Mirror images in the orbit count of 13-atom Au–Cu icosahedra

1. Setting and conventions

I take a rigid frame of 13 sites: a centre at the origin and a shell made of the 12 vertices of a regular icosahedron,

(0, ±1, ±φ), (±φ, 0, ±1), (±1, ±φ, 0), with φ = (1 + √5)/2.

The unit of length is half an edge, and the three sets of four vertices are rectangles in the coordinate planes. Each site holds one Au or one Cu atom. My premises are that the frame is the same for every filling, that atoms of one element are indistinguishable, and that atoms stay on their sites.

I call a filling of the labelled sites a colouring. The colourings of composition AuₙCu₁₃₋ₙ form a set Xₙ with Mₙ = 13!/[n!(13 − n)!] members. A homotop is a class of colourings of one composition that I agree to regard as the same cluster.

The point group of the frame is G = I_h, of order |G| = 120. It consists of the rotation group I, with 60 elements of determinant +1, and the 60 improper operations obtained by multiplying these by the inversion i. I write A_g for the totally symmetric irreducible representation (irrep) and A_u for the one-dimensional irrep with character det g. The symbol Au without an underscore is gold.

The assumption I examine is that a cluster and its mirror image are the same homotop.

2. The lemma

Let a finite group K act on a finite set X. I attach an orthonormal basis vector |x⟩ to each member x and define the permutation representation by D(g)|x⟩ = |gx⟩. The diagonal element ⟨x|D(g)|x⟩ is 1 if gx = x and 0 otherwise. The character is therefore the number of unmoved members,

χ(g) = tr D(g) = fix(g).

Now I form the average Π = (1/|K|) Σ_g D(g). Multiplying by any D(h) reorders the sum, so D(h)Π = Π and Π² = Π. Every vector in the image of Π is invariant, and Π leaves every invariant vector unchanged. Its trace is thus the dimension of the invariant subspace, which is the multiplicity of the totally symmetric irrep.

A vector is invariant if and only if its coefficients are constant on each orbit. The sums of |x⟩ over the separate orbits are then a basis of the invariant subspace, and the number of orbits is

N(K) = tr Π = (1/|K|) Σ_g fix(g).   (1)

To count homotops I take X = Xₙ, so the points being moved are whole colourings. A colouring is unmoved by g if and only if each cycle of g on the sites is filled with a single element. With a variable t marking each Au atom, a cycle of length ℓ contributes 1 if it is Cu and t^ℓ if it is Au. Hence

Σₙ fixₙ(g) tⁿ = ∏ (1 + t^ℓ),   (2)

where the product runs over the cycles of g and fixₙ counts the unmoved members of Xₙ. The average of (2) over K is the cycle index of K with 1 + t^ℓ substituted for the variable of each ℓ-cycle. Its coefficient of tⁿ is the number of K-orbits at composition n.

3. Where the assumption enters

Equations (1) and (2) hold for any group of permutations of the sites. The assumption enters at the next step, where I set K = G and read "orbit" as "homotop".

A rigid motion of a free cluster that returns the frame to itself is an element of I. An improper operation also returns the frame to itself, but it turns the filled cluster into its mirror image, and there need be no rotation that undoes this. By averaging over all of G, I have declared x and ix equivalent whether or not such a rotation exists. In the algebra this is the presence of the 60 improper terms in Π.

Dropping the assumption means that two colourings are the same homotop when a rotation carries one into the other. The count becomes N(I), and the correction I want is

Δ = N(I) − N(G).

4. The correction by subduction

I decompose the permutation representation of G into irreps Γ with multiplicities m_Γ, so that N(G) = m(A_g). On subduction to a subgroup K, each copy of Γ supplies some number s_Γ of K-invariant vectors. By (1),

N(K) = Σ_Γ m_Γ s_Γ.

Frobenius reciprocity says that s_Γ is also the multiplicity of Γ in the representation of G induced from the totally symmetric irrep of K. That induced representation is the permutation representation on the cosets of K.

For K = I there are two cosets. A rotation leaves both in place and an improper operation exchanges them, so the character is 2 on rotations and 0 on improper operations. This equals 1 + det g, and the induced representation is A_g ⊕ A_u. Therefore N(I) = m(A_g) + m(A_u), and

Δ = m(A_u) = (1/|G|) Σ_g det(g) fix(g).   (3)

The first correction is a second multiplicity in the same permutation representation. No further term follows it, because s_Γ vanishes for every other irrep.

It is convenient to average over the two cosets separately. I define

P = (1/60) Σ fix(g) over the rotations,
Q = (1/60) Σ fix(g) over the improper operations.

Then

N(G) = (P + Q)/2,   N(I) = P,   Δ = (P − Q)/2.   (4)

To see what Δ counts, I look at one G-orbit and the stabiliser Gₓ of a member x, the subgroup that leaves x unmoved. The orbit has |G|/|Gₓ| members.

Suppose Gₓ contains an improper element h. For any improper g, the colouring gx equals (gh)x, and gh is a rotation. The whole G-orbit is then a single I-orbit, and I call it achiral.

Suppose instead that Gₓ consists of rotations. If ix were equal to rx for a rotation r, the improper element r⁻¹i would lie in Gₓ, which is a contradiction. The G-orbit therefore splits into two I-orbits of equal size, exchanged by the inversion. I call such an orbit and its colourings chiral.

So Δ is the number of mirror-image pairs, and Q = N(G) − Δ is the number of achiral homotops. It follows that the relative correction Δ/N(G) = (P − Q)/(P + Q) lies between 0 and 1.

5. The cycles of the icosahedron

Every operation fixes the centre, which contributes a factor 1 + t to (2). On the shell I need the cycles of eight kinds of operation.

A fivefold axis passes through two opposite vertices, and the other ten form two rings of five. The threefold axes pass through face centres and the twofold axes through edge midpoints. Neither kind meets a vertex, so they give four 3-cycles and six 2-cycles respectively. The inversion exchanges the six pairs of opposite vertices.

The inversion times a fivefold rotation exchanges the two vertices on the axis, and it exchanges the two rings while turning them, which makes one 10-cycle. For the inversion times a threefold rotation, the square is a threefold rotation and the cube is the inversion. Neither fixes a vertex, so there are two 6-cycles. The inversion times a twofold rotation is a mirror. The mirror z = 0 contains one rectangle and pairs off the other eight vertices, and all the mirrors are conjugate to it.

In the table, 1² 5² means two cycles of length 1 and two of length 5. The unmoved sites include the centre. The last column is the coefficient of t⁶ in (2).

operation | number | shell cycles | unmoved sites | unmoved colourings of Au₆Cu₇
identity | 1 | 1¹² | 13 | 1716
fivefold rotation | 24 | 1² 5² | 3 | 6
threefold rotation | 20 | 3⁴ | 1 | 6
twofold rotation | 15 | 2⁶ | 1 | 20
inversion | 1 | 2⁶ | 1 | 20
i × fivefold | 24 | 2¹ 10¹ | 1 | 0
i × threefold | 20 | 6² | 1 | 2
mirror | 15 | 1⁴ 2⁴ | 5 | 84

I first apply (4) to the set of sites. The sum over rotations is 13 + 24·3 + 20 + 15, and the sum over improper operations is 1 + 24 + 20 + 15·5. Both equal 120, so P = Q = 2 and Δ = 0. There are two kinds of site, centre and shell, with or without the assumption, since every site lies on a mirror plane.

For the colourings, (2) gives the generating polynomials

P(t) = (1 + t)[(1 + t)¹² + 24(1 + t)²(1 + t⁵)² + 20(1 + t³)⁴ + 15(1 + t²)⁶]/60,

Q(t) = (1 + t)[(1 + t²)⁶ + 24(1 + t²)(1 + t¹⁰) + 20(1 + t⁶)² + 15(1 + t)⁴(1 + t²)⁴]/60.

Expanding both and taking half the difference, I find

Δ(t) = 2t⁴(1 + t)(1 + t + 3t² + t³ + t⁴).   (5)

The coefficient Δₙ of tⁿ is the correction for AuₙCu₁₃₋ₙ. In the factor 1 + t, the 1 belongs to a Cu centre and the t to an Au centre. The remaining factor runs from t⁴ to t⁸, so a chiral cluster has at least four atoms of each element in its shell.

6. Size of the correction

Exchanging Au and Cu maps Xₙ onto X₁₃₋ₙ and commutes with G, so each row below serves two compositions.

n | colourings | N(G) | Δ | N(I) | Δ/N(G) in %
0 or 13 | 1 | 1 | 0 | 1 | 0
1 or 12 | 13 | 2 | 0 | 2 | 0
2 or 11 | 78 | 4 | 0 | 4 | 0
3 or 10 | 286 | 8 | 0 | 8 | 0
4 or 9 | 715 | 15 | 2 | 17 | 13.3
5 or 8 | 1287 | 22 | 4 | 26 | 18.2
6 or 7 | 1716 | 30 | 8 | 38 | 26.7

Setting t = 1 sums over all compositions. The 8192 colourings fall into 164 homotops when mirror images are identified. Of these, 136 are achiral and 28 split, giving 192 homotops under rotations. The overall correction is 17.1 %. It is largest for Au₆Cu₇ and Au₇Cu₆, where the count rises from 30 to 38.

The terms of (3) show why the correction stays well below the bound of a doubling. If no operation but the identity fixed any colouring, N(G) and Δ would both equal Mₙ/|G|. For Au₆Cu₇ that identity term is 14.3. The 15 mirrors enter Δ with a minus sign and remove 10.5, more than two thirds of it. All the other operations together add 4.2, which leaves

Δ₆ = 14.3 − 10.5 + 4.2 = 8.

In N(G) the same mirror term enters with a plus sign. It is the largest term after the identity at this composition: a mirror has eight cycles on the shell, four of them single sites that can be filled independently.

7. The first chiral homotops

Equation (5) says that chirality first appears at Au₄Cu₉, with Cu at the centre, and that there are two pairs. I can exhibit both without using the lemma.

I put two Au atoms on the opposite vertices p = (1, φ, 0) and q = (−1, −φ, 0). The other two go on a neighbour p′ of p and a neighbour q′ of q, in one of two ways:

first choice: p′ = (0, 1, φ), q′ = (0, −1, φ);
second choice: p′ = (φ, 0, 1), q′ = (−φ, 0, 1).

In the first choice the Au atoms form a chain of three edges. In the second they form two separate edges. In each, p and q are the sole opposite pair of Au atoms and each has one Au neighbour, so the cluster itself fixes the order p, p′, q′, q up to reversal. I form the triple product

τ = (p′ − p) · [(q′ − p′) × (q − q′)].

Reversing the order changes the sign of all three vectors and exchanges the first with the third, which leaves τ unchanged. Thus τ is a property of the cluster. Under an operation g it is multiplied by det g.

The first choice gives τ = −4φ and the second gives τ = 4φ². Neither is zero, so no rotation takes either cluster into its mirror image. Their magnitudes differ, so no element of G takes one choice into the other. These are two distinct chiral G-orbits, and since Δ₄ = 2 they exhaust the correction at this composition.

8. The correction weighted by probability

The count Δ gives each homotop the same weight, although orbits differ in size. To measure the correction as a probability, I assume a model of ideal mixing, in which all Mₙ colourings of one composition have the same energy and are equally likely. An orbit O then has probability |O|/Mₙ. I need the number Wₙ of chiral colourings, and for that I need their stabilisers.

The subgroups of I are, up to conjugacy, C₁, C₂, C₃, C₅, D₂, D₃, D₅, T and I. The vertex orbits of a threefold or fivefold rotation are the sets of vertices at equal height along its axis. A mirror containing that axis preserves heights, so it fixes every colouring that the rotation fixes. This excludes every subgroup containing C₃ or C₅ as the stabiliser of a chiral colouring. The vertex orbits of D₂ are the three rectangles, each of which the inversion maps onto itself, so D₂ is excluded too. A chiral colouring therefore has stabiliser C₁ or C₂, and its orbit has 120 or 60 members.

To count the second kind, I take the twofold rotation about z. It groups the shell into six pairs:

a = (0, ±1, φ), a′ = (0, ±1, −φ),
b = (±φ, 0, 1), b′ = (±φ, 0, −1),
c = ±(1, φ, 0), c′ = ±(1, −φ, 0).

A colouring fixed by this rotation has one element on each pair. The mirror z → −z exchanges a with a′ and b with b′, and keeps c and c′. The mirror x → −x exchanges c with c′ and keeps the other four pairs.

These two mirrors suffice to decide chirality. If the rotations in Gₓ form just this C₂, it is a normal subgroup of Gₓ, and every element of Gₓ maps the z axis onto itself. The improper operations of G that do so are the inversion and the three coordinate mirrors. Each of them is one of my two mirrors, or becomes one on multiplication by the twofold rotation. If the rotations in Gₓ form a larger group, it is D₂, D₃, D₅, T or I. The vertex orbits of each of these are invariant under inversion, so Gₓ contains i and hence the mirror z → −z.

The stabiliser is therefore C₂ if and only if c and c′ hold different elements and the filling of (a, b) differs from that of (a′, b′). The first condition contributes 2t². The second contributes all fillings of four pairs, less those with a matching a′ and b matching b′. The product is

2t²[(1 + t²)⁴ − (1 + t⁴)²] = 8(t⁴ + t⁶ + t⁸).

There are 15 twofold axes, each such colouring belongs to one of them, and each orbit has 60 members. With the centre restored, the chiral orbits with stabiliser C₂ are counted by

B(t) = 2(1 + t)(t⁴ + t⁶ + t⁸).

The remaining chiral orbits, counted by Δ(t) − B(t), have stabiliser C₁. The chiral colourings are thus counted by

W(t) = |G|[Δ(t) − B(t)/2] = |G| t⁴(1 + t)(1 + 2t + 5t² + 2t³ + t⁴).   (6)

In the ideal-mixing model, the probability that a cluster is chiral is wₙ = Wₙ/Mₙ.

n | Wₙ | Mₙ | wₙ in % | Δ/N(G) in %
4 or 9 | 120 | 715 | 16.8 | 13.3
5 or 8 | 360 | 1287 | 28.0 | 18.2
6 or 7 | 840 | 1716 | 49.0 | 26.7

In each row the probability exceeds the share of chiral orbits. An achiral orbit has a stabiliser of order at least 2 and so at most 60 members, whereas a chiral orbit has at least 60. For Au₆Cu₇, about a quarter of the G-orbits hold nearly half of the colourings.

The gap between the two measures widens towards the middle of the composition range, from 3.4 percentage points at n = 4 and 9 to 22.3 at n = 6 and 7. I plot the ideal-mixing probability wₙ and the share Δ/N(G) of chiral orbits against n, with one step centred on each whole number. Both are zero when either element has fewer than four atoms.

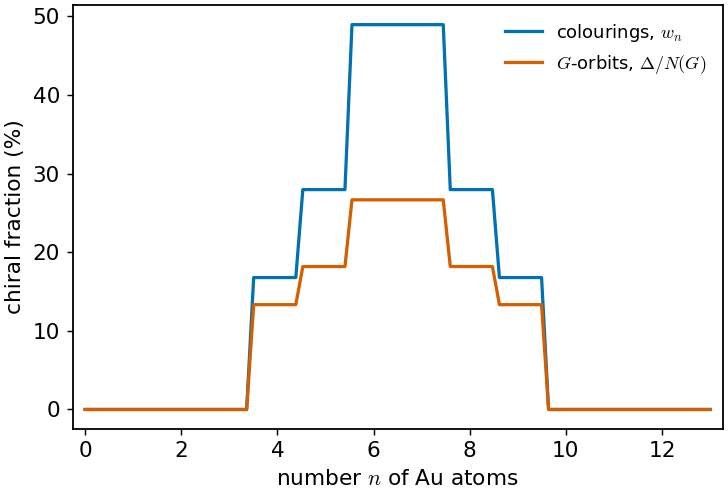

The same probability fixes the change in the entropy of the distribution over homotops,

S = −k_B Σ_O (|O|/Mₙ) ln(|O|/Mₙ),

where k_B is the Boltzmann constant. When I drop the assumption, a chiral orbit of probability ρ is replaced by two of probability ρ/2. Its contribution rises by k_B ρ ln 2, while the achiral terms stay as they were. Summing over the chiral orbits gives

S(I) − S(G) = k_B wₙ ln 2.   (7)

In the model this is 0.116 k_B per cluster for Au₄Cu₉, 0.194 k_B for Au₅Cu₈ and 0.339 k_B for Au₆Cu₇.

The total configurational entropy of the labelled frame can be written as

k_B ln Mₙ = S + k_B Σ_O (|O|/Mₙ) ln|O|.

Its left side does not depend on how I group the colourings. Halving the chiral orbits therefore lowers the last term by the amount (7): that much entropy moves from within the homotops to the choice among them.

Equations (5) and (6) rest on the rigid regular frame, on two distinguishable elements with fixed sites, and on a free cluster for which all 60 rotations are equivalences. The probabilities wₙ and the entropies evaluated from (7) rest in addition on the equal weights of the ideal-mixing model.